\section{Limits and scaling of the transit-time response}

\subsection{Premises and dimensionless groups}

A vertical p-i-n diode has a fully depleted intrinsic layer of thickness $d$. Electrons and holes drift at the same constant speed $v$ and vanish at the opposite edges of the layer. Recombination, diffusion, space charge of the photocarriers and generation outside the layer are left out. The layer is a parallel-plate capacitor $C=\epsilon A/d$ in parallel with a load $R$. Signals vary as $e^{i\omega t}$, $H$ is the current response normalised to $H(0)=1$, and the electrical 3 dB frequency $f_3$ is the lowest one at which $|H|^2=1/2$.

Let generation fall across the layer as $e^{-\kappa z}$. The data are then $v$, $d$, $\kappa$ and the product $R\epsilon A$, which has the dimension of time times length. They form
\begin{equation}
x=\frac{\omega d}{v},\qquad a=\kappa d,\qquad \rho=\frac{RC}{d/v}=\frac{R\epsilon A v}{d^2},
\end{equation}
so that $f_3=(v/2\pi d)\,X(a,\rho)$, where $X$ is the value of $x$ at 3 dB.

\subsection{Frequency: small and large $x$}

Take $a=\rho=0$. After a light pulse, the fraction $1-s$ of each carrier type is still moving at time $sd/v$. By the Shockley--Ramo theorem the current is proportional to the number of moving carriers, so the normalised pulse response is $2(1-s)$ for $0<s<1$ and
\begin{equation}
H=2\int_0^1(1-s)e^{-ixs}\,ds=\frac{2}{ix}+\frac{2(1-e^{-ix})}{x^2}.
\end{equation}
With $S=\sin(x/2)/(x/2)$ and $K=\cos(x/2)$, this is $H=(2/ix)(1-e^{-ix/2}S)$, hence
\begin{equation}
G\equiv|H|^2=\frac{4}{x^2}(1-2SK+S^2),\qquad
G'=-\frac{16}{x^3}(S-K)^2\le 0 .
\label{eq:G}
\end{equation}
The limits are
\begin{equation}
G=1-\frac{x^2}{18}+O(x^4),\qquad
G=\frac{4}{x^2}-\frac{8\sin x}{x^3}+O(x^{-4}).
\label{eq:lim}
\end{equation}
The leading forms $|H|=1$ and $|H|=2/x$ cross at $x=2$. Since $G$ never rises, $G=1/2$ has one root, $x_u=3.477$, and
\begin{equation}
f_3=\frac{x_u}{2\pi}\frac{v}{d}=0.553\,\frac{v}{d}.
\end{equation}

\subsection{Generation profile: small and large $a$}

A pair created at $z=ud$ sends one carrier over the distance $ud$ and the other over $(1-u)d$. Therefore
\begin{equation}
H_a=\int_0^1\frac{a e^{-au}}{1-e^{-a}}\;
\frac{2-e^{-ixu}-e^{-ix(1-u)}}{ix}\,du .
\label{eq:Ha}
\end{equation}

\emph{Small $a$.} The normalised profile is $1+a(\tfrac12-u)+\tfrac12a^2(u^2-u+\tfrac16)+O(a^3)$. The second factor in \eqref{eq:Ha} is symmetric about $u=1/2$, so the term linear in $a$ integrates to zero. The quadratic term changes $|H|^2$ by $(4a^2/x^2)(S-K)j$, with $j=S/6-2(S-K)/x^2$. Division by $-G'$ gives the shift of the root,
\begin{equation}
X=x_u+a^2\left[\frac{xS}{24(S-K)}-\frac{1}{2x}\right]_{x_u}
=x_u-0.0319\,a^2 .
\end{equation}

\emph{Large $a$.} Up to terms of order $e^{-a}$, the two exponentials in \eqref{eq:Ha} average to $1/(1+ix/a)$ and $e^{-ix}/(1-ix/a)$. Expansion in $1/a$ gives
\begin{equation}
|H_a|^2=S^2\left(1+\frac{x^2}{a^2}\right)+O(a^{-3}).
\end{equation}
The limit is sheet generation at one edge, where a single carrier type crosses the layer. Its root $S^2=1/2$ is $x_s=2.783$, so $f_3=0.443\,v/d$, and
\begin{equation}
X=x_s+\frac{1}{a^2}\left[\frac{x^3S}{2(S-K)}\right]_{x_s}
=x_s+\frac{14.4}{a^2}.
\end{equation}

\emph{Crossover.} The midpoint $x_m=(x_u+x_s)/2$ is reached at $a=4.57$. It is the lowest root there: the pulse response is non-negative and lasts for $0<s<1$, so $|H_a|^2$, an average of $\cos[x(s-s')]$, falls for $0<x<\pi$, and $x_m<\pi$.

\subsection{Load: small and large $\rho$}

For uniform generation the load adds the factor $1/(1+i\rho x)$, and the 3 dB condition becomes $2G=1+\rho^2x^2$. Expansion about $x_u$ and, for large $\rho$, use of \eqref{eq:lim} give
\begin{equation}
X=x_u-\rho^2\left[\frac{x^5}{32(S-K)^2}\right]_{x_u}
=x_u-29.5\,\rho^2,\qquad
X=\frac1\rho\left(1-\frac{1}{18\rho^2}\right).
\label{eq:load}
\end{equation}
In a thick layer or at low speed $f_3\propto v/d$. In a thin layer or at high speed $f_3=d/(2\pi R\epsilon A)$, independent of $v$. The leading forms cross at $\rho=1/x_u$, that is, at
\begin{equation}
d_c=\sqrt{x_u}\,d_0,\qquad d_0=\sqrt{R\epsilon A v}.
\end{equation}

Between these regimes lies a best thickness. With $q=\omega d_0/v$, the 3 dB condition reads $q^4=x^2(2G-1)$, which is largest where
\begin{equation}
2G-1+xG'=0 .
\end{equation}
On $0<x<x_u$ the left side falls, because $G$ falls and $(S-K)/x=\tfrac12 j_1(x/2)$, with $j_1$ the spherical Bessel function, rises up to $x=4.16$. The single root is $x=2.35$, with $q=1.27$, so $d_{\rm opt}=xd_0/q=1.86\,d_0$.

\subsection{Numbers for a germanium layer}

The layer has $d=500$ nm. The saturated speed $v=60$ nm/ps, the area $A=20$ $\mu$m$^2$ and the load $R=50$ $\Omega$ are assumed, so the results are those of the model. The static dielectric constant is 16.2 (compiled value, Ioffe Institute, 300 K). The transit time is $d/v=8.33$ ps and $\rho=0.0344$.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
Crossing of the forms in \eqref{eq:lim}, $v/\pi d$ & 38.2 GHz \\
$f_3$, uniform generation, $\rho=0$ & 66.4 GHz \\
$f_3$, sheet at one edge, $\rho=0$ & 53.2 GHz \\
$f_3$, uniform generation, with load & 65.7 GHz \\
Decay length $1/\kappa$ at the profile crossover & 109 nm \\
Thickness $d_c$ at the load crossover & 173 nm \\
Best thickness $d_{\rm opt}$ & 172 nm \\
$f_3$ at $d_{\rm opt}$ & 130 GHz \\
\hline
\end{tabular}
\end{center}

Since $d>d_c$, the model diode lies on the transit-time side of the load crossover. The small-$\rho$ form in \eqref{eq:load} gives 65.7 GHz for the loaded diode.

The plot below shows $f_3$ against the layer thickness for uniform generation, with $v=60$ nm/ps, $A=20$ $\mu$m$^2$, $R=50$ $\Omega$ and the dielectric constant 16.2 held fixed, together with the two leading forms. The full result approaches the load limit in thin layers and the transit-time limit in thick ones. Near their crossing it stays well below both, with a maximum of 130 GHz at $d_{\rm opt}$, where the transit-time form alone would give 193 GHz.

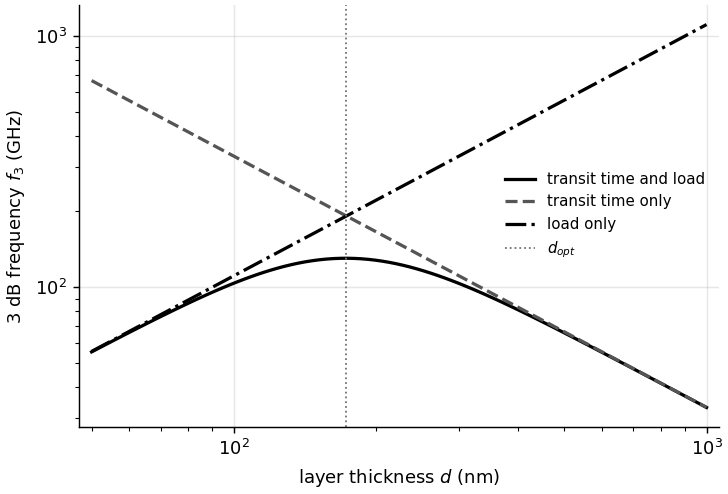

